# Slater–Pauling scaling of Ni–Cu up to the loss of its moment

## The counting rule

Take a homogeneous, collinear alloy at zero temperature and count spin moments, one Bohr magneton $\mu_B$ per unpaired electron. With $Z$ valence electrons per atom and brackets denoting the composition average, the mean moment in $\mu_B$ is $m=N^\uparrow-N^\downarrow=2N^\uparrow-\langle Z\rangle$.

Strong ferromagnetism means here that majority $d$ states are full ($N_d^\uparrow=5$: late transition metals, Cu) or count as empty ($N_d^\uparrow=0$: early transition metals, metalloids). With $n_{sp}$ majority $sp$ electrons per atom, $N^\uparrow=\langle N_d^\uparrow\rangle+n_{sp}$, so

$$m=\langle Z_m\rangle+2n_{sp},\qquad Z_m=2N_d^\uparrow-Z.$$

The magnetic valence $Z_m$ is $0$ for Ni ($Z=10$) and $-1$ for Cu ($Z=11$). For Ni$_{1-x}$Cu$_x$ with constant $n_{sp}$,

$$m=m_0-x,\qquad m_0=2n_{sp}.$$

Taking the compiled Ni spin moment $m_0$ = 0.570 (Ekholm 2018) as the zero-temperature value gives $n_{sp}$ = 0.285. The model loses its moment at $x_c=m_0$ = 0.57. For unpolarised $sp$ electrons, $m$ equals the number of minority $d$ holes. These run out at $x_c$, and we set $m=0$ beyond it.

## Dimensional analysis

The count contains no energy or length: $m/m_0=1-\xi$, with $\xi=x/x_c$. The fcc lattice constant $a$ sets the magnetisation $M_s$ and the demagnetising energy density $K_d$ of a uniformly magnetised, extended film. A perpendicular interface anisotropy $K_s$ (energy per area, both faces together) then supplies a length:

$$M_s=\frac{4\mu_Bm}{a^3},\qquad K_d=\frac{\mu_0M_s^2}{2},\qquad t^*=\frac{K_s}{K_d}.$$

We take these two terms as the model's only anisotropy energies, setting magnetocrystalline and strain anisotropy to zero. For a film of thickness $t$, the energy per area of perpendicular minus in-plane magnetisation is then $K_dt-K_s$, so perpendicular magnetisation has the lower energy for $t<t^*$. Assumed, composition-independent values $a$ = 0.35 nm and $K_s$ = 0.2 mJ/m² give these model results:

| $x$ | $m$ | $M_s$ (kA/m) | $K_d$ (kJ/m³) | $t^*$ (nm) |
|---|---|---|---|---|
| 0 | 0.57 | 493 | 153 | 1.31 |
| 0.2 | 0.37 | 320 | 64.4 | 3.11 |
| 0.4 | 0.17 | 147 | 13.6 | 14.7 |
| 0.5 | 0.07 | 60.6 | 2.30 | 86.8 |

## Small and large Cu content

The thickness scales as $t^*(x)/t^*(0)=(1-\xi)^{-2}$, starting as $1+2\xi$ and diverging at $x_c$. The sensitivity to composition is

$$S=-\frac{d\ln m}{d\ln x}=\frac{\xi}{1-\xi}.$$

For $\xi\ll1$, $S\simeq\xi+\xi^2$. Near $x_c$, $S=(1-\xi)^{-1}-1$ is dominated by its pole. The crossover $S=1$ lies at $x=x_c/2$ = 0.285; above it, small relative composition errors are amplified in the moment.

## Drift of the sp count

Now let $n_{sp}=m_0/2+sx$. Then $m=m_0-(1-2s)x$, which vanishes at

$$x_0=\frac{m_0}{1-2s}.$$

- For $|s|\ll1/2$, $x_0\simeq m_0(1+2s)$. An assumed $s$ = 0.05 gives $x_0$ = 0.633, against 0.627 to first order.
- For $s\ll-1/2$, drift outweighs the valence term and $x_0\simeq\frac{m_0}{2|s|}\left(1-\frac{1}{2|s|}\right)$. The two contributions are equal at $s=-1/2$.
- At $s=(1-m_0)/2$ = 0.215, $x_0$ reaches 1 and the rule becomes simple dilution, $m=m_0(1-x)$.

## Composition spread

Return to $s=0$. Let separate regions each obey $m=\max(x_c-x',0)$, with local Cu fraction $x'$ Gaussian of mean $x$ and standard deviation $\sigma\ll x,\,1-x$. Define $u=(x_c-x)/\sigma$, the standard normal density $\varphi$ and its cumulative distribution $\Phi$. Averaging gives

$$\frac{\bar m}{\sigma}=\int_{-\infty}^{u}(u-z)\varphi(z)\,dz=u\Phi(u)+\varphi(u).$$

For $|u|\ll1$, Taylor expansion gives $\bar m/\sigma\simeq1/\sqrt{2\pi}+u/2$. For large $v=|u|$, integration by parts gives $1-\Phi(v)\simeq\varphi(v)(v^{-1}-v^{-3})$, hence

$$\frac{\bar m}{\sigma}\simeq\max(u,0)+\frac{\varphi(u)}{u^2}.$$

The kink at $x_c$ is therefore rounded over $|x-x_c|\sim\sigma$. At the crossover $u=1$, the mean exceeds the linear rule by 8.3%. An assumed $\sigma$ = 0.02 leaves the model a mean moment of 0.0080 $\mu_B$ per atom at $x=x_c$.

The sharp kink of the homogeneous alloy turns into a smooth tail that extends beyond $x_c$ = 0.57, as the plot of $\bar m$ against $x$ shows for $s=0$ and spreads of $\sigma$ = 0.02 and 0.04. The excess over the homogeneous rule is largest at $x_c$, where it equals $\sigma/\sqrt{2\pi}$ and so doubles with the spread. A few $\sigma$ to either side, each curve rejoins that rule.

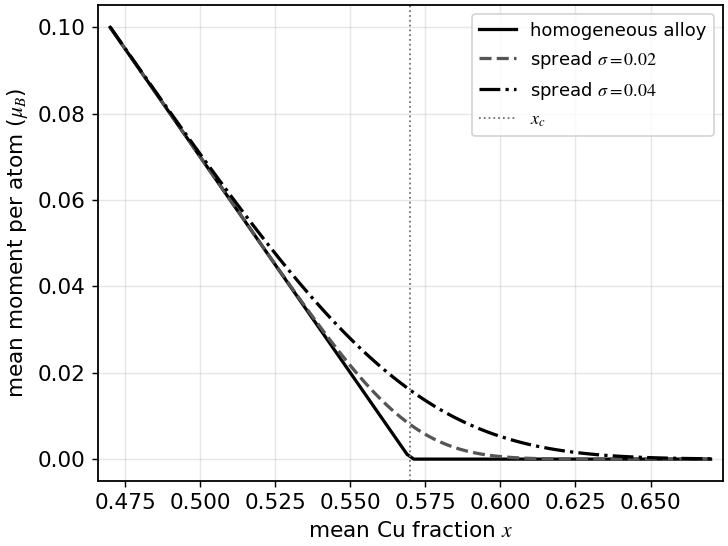

